\section*{Hygroscopic strain, curvature and stress of a free plate}

\subsection*{Premises and conventions}

I take a flat plate of thickness $L$, with $x$ and $y$ in its plane and $z$ measured from the mid-plane, so that the faces lie at $z=\pm L/2$. The plate holds moisture at a concentration $C(z)$, the mass of water per unit volume of dry solid, which I treat as prescribed at each instant. My reference state is the dry, stress-free plate at the working temperature. That temperature is uniform and constant, so no thermal strain enters. Tension and extension count as positive. Latin indexes run over $x,y,z$ and Greek ones over $x,y$; repeated coordinate indexes are summed, and a comma denotes a derivative.

An element that is free to swell takes the strain $BC$ in every direction, which defines the linear swelling coefficient $B$. The solid is homogeneous, isotropic and linearly elastic, with Young's modulus $E>0$ and Poisson's ratio $-1<\nu<1/2$, and none of $E$, $\nu$, $B$ depends on $C$. I take the deflection of the mid-plane to be small compared with $L$ and work to first order in the gradients of the displacement $u_i$, so that $\varepsilon_{ij}=(u_{i,j}+u_{j,i})/2$. Hooke's law with swelling is then
\begin{equation}
\varepsilon_{ij}=\frac{1+\nu}{E}\,\sigma_{ij}-\frac{\nu}{E}\,\sigma_{kk}\,\delta_{ij}+BC\,\delta_{ij}.
\label{eq:hooke}
\end{equation}
I abbreviate the biaxial modulus, the shear modulus and the Lam\'e constant as
\begin{equation}
M=\frac{E}{1-\nu},\qquad G=\frac{E}{2(1+\nu)},\qquad \lambda=\frac{E\nu}{(1+\nu)(1-2\nu)},
\label{eq:moduli}
\end{equation}
and the mean concentration as
\begin{equation}
C_{\mathrm{avg}}=\frac{1}{L}\int_{-L/2}^{L/2}C\,dz .
\end{equation}
The plate is free: it has no body force, no applied load and no bonded layer, and I leave out inertia. I want the mid-plane strain $\varepsilon_0$, the curvature $\kappa$ and the in-plane stress $\sigma(z)$. I count $\kappa$ as positive when the upper face, $z=+L/2$, is stretched more than the lower one.

\subsection*{Route A: equilibrium and compatibility}

Here I start from the stress and make no hypothesis about the shape of the deformed plate. Since the swelling does not vary with $x$ or $y$, I look for a solution in which all six stress components are functions of $z$ alone. The equilibrium equations $\sigma_{ij,j}=0$ reduce to $d\sigma_{iz}/dz=0$. The faces carry no traction, so the three constants of integration vanish:
\begin{equation}
\sigma_{xz}=\sigma_{yz}=\sigma_{zz}=0\quad\text{throughout the plate.}
\label{eq:plane}
\end{equation}
By Eq.~\eqref{eq:hooke} the strains are also functions of $z$ alone, and $\varepsilon_{xz}=\varepsilon_{yz}=0$.

Equilibrium has left the three in-plane stresses undetermined. They must produce a strain that derives from a displacement. In a simply connected body this is so if and only if Saint-Venant's compatibility conditions hold:
\begin{equation}
\varepsilon_{ij,kl}+\varepsilon_{kl,ij}-\varepsilon_{ik,jl}-\varepsilon_{jl,ik}=0 .
\end{equation}
Of the six distinct conditions, three have an in-plane derivative in every term and are satisfied identically. The other three follow from $i=\alpha$, $j=\beta$, $k=l=z$, where the first term alone survives. Hence
\begin{equation}
\frac{d^2\varepsilon_{\alpha\beta}}{dz^2}=0,\qquad \varepsilon_{\alpha\beta}=a_{\alpha\beta}+b_{\alpha\beta}\,z ,
\label{eq:linear}
\end{equation}
with constant symmetric $a_{\alpha\beta}$ and $b_{\alpha\beta}$. The total in-plane strain is linear in $z$ however curved the moisture profile is.

Next I insert Eq.~\eqref{eq:plane} into Hooke's law and form the sum and the difference of the two in-plane normal components, together with the shear component:
\begin{align}
\sigma_{xx}+\sigma_{yy}&=M\,(\varepsilon_{xx}+\varepsilon_{yy}-2BC),\label{eq:sum}\\
\sigma_{xx}-\sigma_{yy}&=2G\,(\varepsilon_{xx}-\varepsilon_{yy}),\label{eq:diff}\\
\sigma_{xy}&=2G\,\varepsilon_{xy}.\label{eq:shear}
\end{align}
Six constants remain, and the rim has to fix them. On a piece of rim with outward normal $n_\beta$ the traction is $\sigma_{\alpha\beta}n_\beta$. I require its resultant and its first moment across the thickness to vanish. The normal takes two independent directions along the closed rim, while the stress is the same at every $x$ and $y$, so
\begin{equation}
\int_{-L/2}^{L/2}\sigma_{\alpha\beta}\,dz=0,\qquad \int_{-L/2}^{L/2}\sigma_{\alpha\beta}\,z\,dz=0 .
\label{eq:rim}
\end{equation}
The integrals of $1$, $z$ and $z^2$ over the thickness are $L$, $0$ and $L^3/12$. A linear function of $z$ with zero integral and zero first moment therefore vanishes. The right sides of Eqs.~\eqref{eq:diff} and \eqref{eq:shear} are such functions, which gives $\sigma_{xy}=0$ and $\sigma_{xx}=\sigma_{yy}\equiv\sigma$. It also gives $\varepsilon_{xy}=0$ and $\varepsilon_{xx}=\varepsilon_{yy}\equiv\varepsilon_0+\kappa z$. Equation~\eqref{eq:sum} becomes
\begin{equation}
\sigma(z)=M\,[\varepsilon_0+\kappa z-BC(z)] .
\label{eq:misfit}
\end{equation}
The bracket is the misfit between the strain that an element has and the strain that it would take if it were cut free. The two conditions \eqref{eq:rim} now read
\begin{equation}
\varepsilon_0L-B\int_{-L/2}^{L/2}C\,dz=0,\qquad
\kappa\,\frac{L^3}{12}-B\int_{-L/2}^{L/2}Cz\,dz=0 .
\end{equation}
They are uncoupled because I put the origin on the mid-plane. Solving them, I have
\begin{equation}
\varepsilon_0=BC_{\mathrm{avg}},\qquad \kappa=\frac{12B}{L^3}\int_{-L/2}^{L/2}C(z)\,z\,dz ,
\label{eq:result}
\end{equation}
\begin{equation}
\sigma(z)=\frac{E}{1-\nu}\,\bigl[BC_{\mathrm{avg}}+\kappa z-BC(z)\bigr].
\label{eq:stress}
\end{equation}

To confirm that $\kappa$ is a geometric curvature I construct the displacement. Hooke's law gives $\varepsilon_{zz}=BC-2\nu\sigma/E$, and up to a rigid motion
\begin{equation}
\begin{gathered}
u_x=(\varepsilon_0+\kappa z)\,x,\qquad u_y=(\varepsilon_0+\kappa z)\,y,\\
u_z=-\frac{\kappa}{2}\,(x^2+y^2)+\int_0^z\varepsilon_{zz}(z')\,dz' .
\end{gathered}
\label{eq:disp}
\end{equation}
Differentiation returns the three normal strains, and the shears cancel, for example $u_{x,z}+u_{z,x}=\kappa x-\kappa x=0$. The mid-plane deflects by $w=-\kappa(x^2+y^2)/2$, so it has the same curvature in every in-plane direction, and for $\kappa>0$ it is a dome with its apex upward. Because $\sigma$ integrates to zero, the thickness changes by $\int\varepsilon_{zz}\,dz=BC_{\mathrm{avg}}L$.

\subsection*{Route B: least elastic energy}

Now I start from the displacement and use neither the equilibrium equations nor the rim conditions. By the principle of minimum potential energy, an unloaded linearly elastic body with a prescribed swelling takes the displacement that minimises its stored elastic energy. I minimise over the fields in which normals to the mid-plane stay straight and normal, and in which stretching and bending are uniform over the plane:
\begin{equation}
u_\alpha=(a_{\alpha\beta}+b_{\alpha\beta}z)\,x_\beta,\qquad
u_z=-\tfrac12\,b_{\alpha\beta}\,x_\alpha x_\beta+f(z).
\label{eq:trial}
\end{equation}
The symmetric constants $a_{\alpha\beta}$, $b_{\alpha\beta}$ and the function $f$ are free, so the family includes unequal stretches, cylindrical bending, saddles and twist. Its strains are $\varepsilon_{\alpha\beta}=a_{\alpha\beta}+b_{\alpha\beta}z$, $\varepsilon_{\alpha z}=0$ and $\varepsilon_{zz}=f'(z)$.

Energy is stored by the elastic part of the strain, $e_{ij}=\varepsilon_{ij}-BC\delta_{ij}$, with the density
\begin{equation}
W=G\,e_{ij}e_{ij}+\frac{\lambda}{2}\,(e_{kk})^2 .
\end{equation}
I introduce the combinations
\begin{equation}
p=\frac{e_{xx}+e_{yy}}{2},\qquad q=\frac{e_{xx}-e_{yy}}{2},\qquad r=e_{xy},\qquad s=e_{zz},
\end{equation}
in which $W=G(2p^2+2q^2+2r^2+s^2)+\lambda(2p+s)^2/2$. To complete the square in $s$, I use two identities that follow from Eq.~\eqref{eq:moduli}, namely $\lambda/(\lambda+2G)=\nu/(1-\nu)$ and $2G(3\lambda+2G)/(\lambda+2G)=M$. The outcome is
\begin{equation}
W=Mp^2+2G\,(q^2+r^2)+\frac{\lambda+2G}{2}\left(s+\frac{2\nu}{1-\nu}\,p\right)^2 .
\label{eq:squares}
\end{equation}
All three coefficients are positive in the stated range of $E$ and $\nu$, and I can minimise the terms separately. The function $f'$ enters the last term and no other, so I choose it to make that term vanish at each $z$. The swelling cancels from $q$ and $r$, which vanish when $a_{\alpha\beta}$ and $b_{\alpha\beta}$ are multiples of $\delta_{\alpha\beta}$. This choice leaves the traces free, and I name them $a_{\alpha\alpha}=2\varepsilon_0$ and $b_{\alpha\alpha}=2\kappa$. Then $p=\varepsilon_0+\kappa z-BC$, and the energy per unit area is
\begin{equation}
U(\varepsilon_0,\kappa)=M\int_{-L/2}^{L/2}\bigl[\varepsilon_0+\kappa z-BC(z)\bigr]^2dz .
\label{eq:U}
\end{equation}

What remains is a least-squares fit of a straight line to $BC(z)$, which I solve by orthogonal expansion. With $\xi=2z/L$, the Legendre polynomials $P_0=1$, $P_1=\xi$, $P_2=(3\xi^2-1)/2$, \dots\ obey
\begin{equation}
\int_{-L/2}^{L/2}P_m(\xi)P_n(\xi)\,dz=\frac{L\,\delta_{mn}}{2n+1}.
\end{equation}
They are complete, so a square-integrable profile has the expansion, convergent in the mean,
\begin{equation}
C=\sum_{n=0}^{\infty}c_nP_n(\xi),\qquad c_n=\frac{2n+1}{L}\int_{-L/2}^{L/2}C\,P_n(\xi)\,dz .
\label{eq:legendre}
\end{equation}
The total strain is $\varepsilon_0P_0+(\kappa L/2)P_1$. Orthogonality removes every cross term from Eq.~\eqref{eq:U} and leaves
\begin{equation}
U=ML\left[(\varepsilon_0-Bc_0)^2+\frac13\left(\frac{\kappa L}{2}-Bc_1\right)^2+B^2\sum_{n=2}^{\infty}\frac{c_n^2}{2n+1}\right].
\label{eq:parseval}
\end{equation}
The last sum contains neither unknown. The minimum is unique and lies where the first two squares vanish:
\begin{equation}
\varepsilon_0=Bc_0=BC_{\mathrm{avg}},\qquad
\kappa=\frac{2Bc_1}{L}=\frac{2B}{L}\,\frac{3}{L}\int_{-L/2}^{L/2}C\,\frac{2z}{L}\,dz=\frac{12B}{L^3}\int_{-L/2}^{L/2}Cz\,dz .
\end{equation}
This is Eq.~\eqref{eq:result} again.

The stress follows from $\sigma_{ij}=\partial W/\partial e_{ij}$. At the minimum the derivatives of Eq.~\eqref{eq:squares} with respect to $q$, $r$ and $s$ vanish, so $\sigma_{xx}=\sigma_{yy}$ and $\sigma_{xy}=\sigma_{zz}=0$. The remaining derivative is $\partial W/\partial p=\sigma_{xx}+\sigma_{yy}=2Mp$. Thus $\sigma=Mp$, which is Eq.~\eqref{eq:stress}, and in the Legendre basis
\begin{equation}
\sigma(z)=-MB\sum_{n=2}^{\infty}c_nP_n(\xi).
\label{eq:modes}
\end{equation}
The coefficient $c_0$ stretches the plate, $c_1$ bends it, and all higher coefficients go into stress. For $B\neq0$ the plate is therefore free of stress if and only if the profile is linear in $z$. A profile that is even in $z$ has $c_1=0$ and leaves the plate flat.

As a check on the factors I run $C=C_p(1+\xi^3)$, with a constant $C_p$, through both routes. In Route A the mean is $C_p$ and the first moment is $C_pL^2/10$, so $\kappa=6BC_p/(5L)$ and $\sigma=MBC_p(3\xi/5-\xi^3)$. In Route B I write $\xi^3=\tfrac35P_1+\tfrac25P_3$, with $P_3=(5\xi^3-3\xi)/2$, and read off $\kappa=(2B/L)\,\tfrac35C_p$ and $\sigma=-\tfrac25MBC_pP_3$. The two agree.

\subsection*{What each route assumes}

Both routes rest on the premises of the first section: a free plate, small displacement gradients, a deflection small compared with $L$, isotropic linear elasticity, isotropic swelling proportional to $C$, and a profile that depends on $z$ alone. Both use homogeneity when they take $M$ and $B$ outside the thickness integrals. That step is the reason why $E$ and $\nu$ drop out of $\varepsilon_0$ and $\kappa$. Neither constitutive law contains a rate or a memory, so the stress at a given time is fixed by the profile at that time.

Route A assumes that the stress does not vary in the plane, that the plate is simply connected, and that the fields are smooth enough for the second derivatives in the compatibility conditions. It derives the vanishing of $\sigma_{zz}$ and the linearity of the in-plane strain. It satisfies the field equations and the face conditions point by point, but it imposes the rim condition through the two integrals \eqref{eq:rim}. A rim that is free at every point differs from this solution by the response to the traction $-\sigma(z)n_\alpha$, which has no resultant force or moment on any element of the rim. I invoke Saint-Venant's principle for that traction and consider points many thicknesses from the rim.

Route B assumes the minimum principle, a positive definite energy and the kinematics of Eq.~\eqref{eq:trial}. Straight normals and uniform bending are thus inputs, and since the trial fields have no separate freedom near the rim, the route describes the interior of a wide plate. The profile is held fixed during the variation and needs to be no more than square integrable. The balance of force and moment comes out as a result, because Eq.~\eqref{eq:U} gives
\begin{equation}
\frac{\partial U}{\partial\varepsilon_0}=2\int_{-L/2}^{L/2}\sigma\,dz,\qquad
\frac{\partial U}{\partial\kappa}=2\int_{-L/2}^{L/2}\sigma z\,dz ,
\end{equation}
and both derivatives vanish at the minimum. Each route therefore derives something that the other assumes: Route A obtains the linear strain on which Route B is built, and Route B obtains the integral conditions that Route A imposes.

\subsection*{A moulding compound strip drying at $110\,^{\circ}\mathrm{C}$}

I apply the result to the interior of a strip of thickness $L=0.5$~mm, much wider and longer than it is thick, and unrestrained in both in-plane directions. It is held at $110\,^{\circ}\mathrm{C}$. For a model compound at that temperature I assume $E=10$~GPa, $\nu=0.3$, $B=0.0002~\mathrm{m^3/kg}$, a constant diffusivity $D=10~\mu\mathrm{m^2/s}$ and a uniform initial concentration $C_0=5~\mathrm{kg/m^3}$. The temperature enters through these assumed values, and all numbers below belong to the model. The scales of strain and stress are
\begin{equation}
BC_0=0.100\,\%,\qquad \sigma_0=MBC_0=14.3~\mathrm{MPa}.
\end{equation}
The initial profile is uniform, so the strip starts swollen, flat and free of stress.

I assume Fick's law, $\partial C/\partial t=D\,\partial^2C/\partial z^2$, with no influence of stress on diffusion, and $C=0$ on both faces for $t>0$. The even modes that vanish on the faces are $\cos(k_nz/L)$ with $k_n=(2n+1)\pi$. Each has the mean $2(-1)^n/k_n$ and the mean square $1/2$, so the uniform initial state has the coefficients $4(-1)^nC_0/k_n$. With $\tau=Dt/L^2$,
\begin{equation}
\frac{C}{C_0}=\sum_{n=0}^{\infty}\frac{4(-1)^n}{k_n}\cos\frac{k_nz}{L}\,e^{-k_n^2\tau},\qquad
\frac{C_{\mathrm{avg}}}{C_0}=\sum_{n=0}^{\infty}\frac{8}{k_n^2}\,e^{-k_n^2\tau}.
\label{eq:dry}
\end{equation}
The profile is even, so $\kappa=0$ throughout the drying. The strip shrinks as $\varepsilon_0=BC_{\mathrm{avg}}$, and Eq.~\eqref{eq:stress} gives
\begin{equation}
\sigma(z,t)=\sigma_0\sum_{n=0}^{\infty}\left[\frac{8}{k_n^2}-\frac{4(-1)^n}{k_n}\cos\frac{k_nz}{L}\right]e^{-k_n^2\tau}.
\label{eq:drystress}
\end{equation}
On the faces $C=0$, so the stress there is $MBC_{\mathrm{avg}}=M\varepsilon_0$. It is tensile, because the dry skin is held at the strain of the whole strip. Since $C\geq0$ by the maximum principle of the diffusion equation, no plane carries a larger tension. The series for $C_{\mathrm{avg}}$ consists of positive decaying terms with $\sum 8/k_n^2=1$, so the face stress tends to $\sigma_0$ as $t\to0^+$ and falls monotonically afterwards. Summing up to $n=40$, I find:

\begin{center}
\begin{tabular}{rcccc}
\hline
$t$ (s) & $C_{\mathrm{avg}}/C_0$ & $\varepsilon_0$ (\%) & face stress (MPa) & centre stress (MPa)\\
\hline
$60$ & $0.889$ & $0.0889$ & $12.71$ & $-1.58$\\
$300$ & $0.753$ & $0.0753$ & $10.75$ & $-3.50$\\
$900$ & $0.572$ & $0.0572$ & $8.17$ & $-4.33$\\
$3600$ & $0.196$ & $0.0196$ & $2.80$ & $-1.60$\\
$7200$ & $0.047$ & $0.0047$ & $0.67$ & $-0.39$\\
\hline
\end{tabular}
\end{center}

The centre is in compression at each of these times. Minimising Eq.~\eqref{eq:drystress} at $z=0$ over the tabulated interval, I find the strongest compression at $\tau=0.0290$, or $t=725$~s, where $\sigma=-0.309\,\sigma_0=-4.41$~MPa. As $\tau\to\infty$ the term $n=0$ outlasts the others, and the stress takes the shape $2/\pi-\cos(\pi z/L)$, decaying with the time constant $L^2/(\pi^2D)=2533$~s. The planes of zero stress then tend to $|z|/L=\arccos(2/\pi)/\pi=0.280$.

Compared with the early stress profile, which has a thin skin in strong tension and a core in weak, nearly uniform compression, the late profiles are lower at the faces and rounded across the whole thickness. I plot Eq.~\eqref{eq:drystress} at the five tabulated times, with $L=0.5$~mm, $D=10~\mu\mathrm{m^2/s}$ and $\sigma_0=14.3$~MPa held fixed. The face tension falls throughout, the compression at the centre first grows and then fades, and the planes of zero stress move inward to the marked limits $z/L=\pm0.280$.

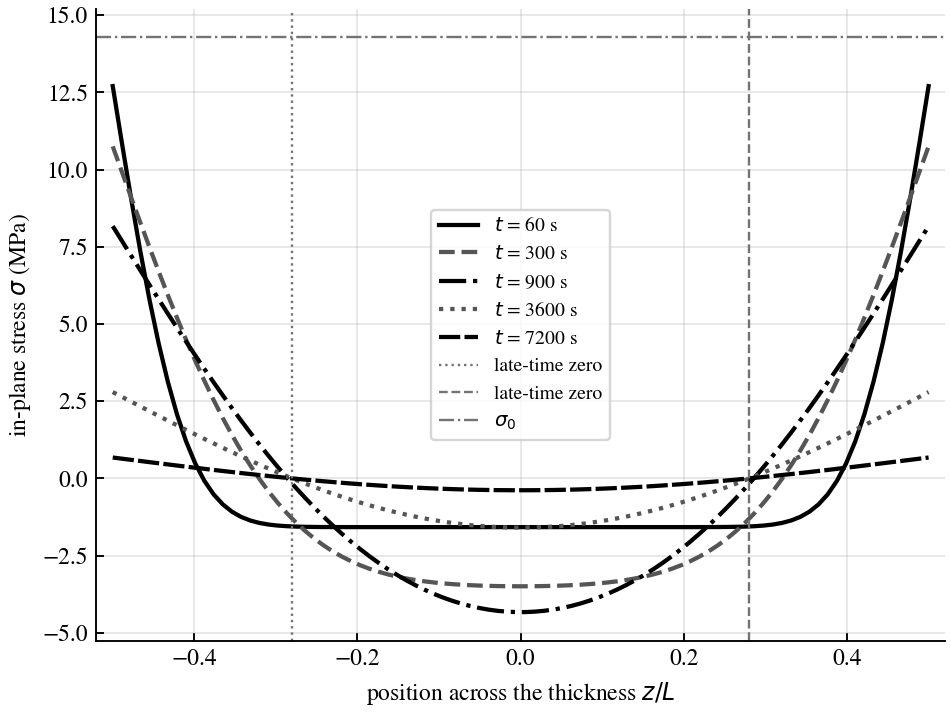

To isolate the role of symmetry, I seal the lower face of the same strip and let the upper one dry. By Eq.~\eqref{eq:disp} the premise of small deflection reads $|\kappa|R^2/2\ll L$, with $R$ the greatest distance from the centre to the rim, and I take the width and length of the strip to satisfy it. With $\eta=z/L+1/2$ and $\mu_n=k_n/2$, the modes with no flux at $\eta=0$ and no moisture at $\eta=1$ are $\cos\mu_n\eta$, and
\begin{equation}
\frac{C}{C_0}=\sum_{n=0}^{\infty}\frac{2(-1)^n}{\mu_n}\cos(\mu_n\eta)\,e^{-\mu_n^2\tau}.
\end{equation}
Integration by parts gives $\int_0^1(\eta-\tfrac12)\cos\mu_n\eta\,d\eta=(-1)^n/(2\mu_n)-1/\mu_n^2$, so Eq.~\eqref{eq:result} yields
\begin{equation}
\kappa=\frac{12BC_0}{L}\sum_{n=0}^{\infty}\left[\frac{1}{\mu_n^2}-\frac{2(-1)^n}{\mu_n^3}\right]e^{-\mu_n^2\tau}.
\end{equation}
Over the same interval this curvature is most negative at $t=2115$~s, where $\kappa=-1.92~\mathrm{m^{-1}}$. By Eq.~\eqref{eq:disp} the negative sign means that the strip is concave on its drying side.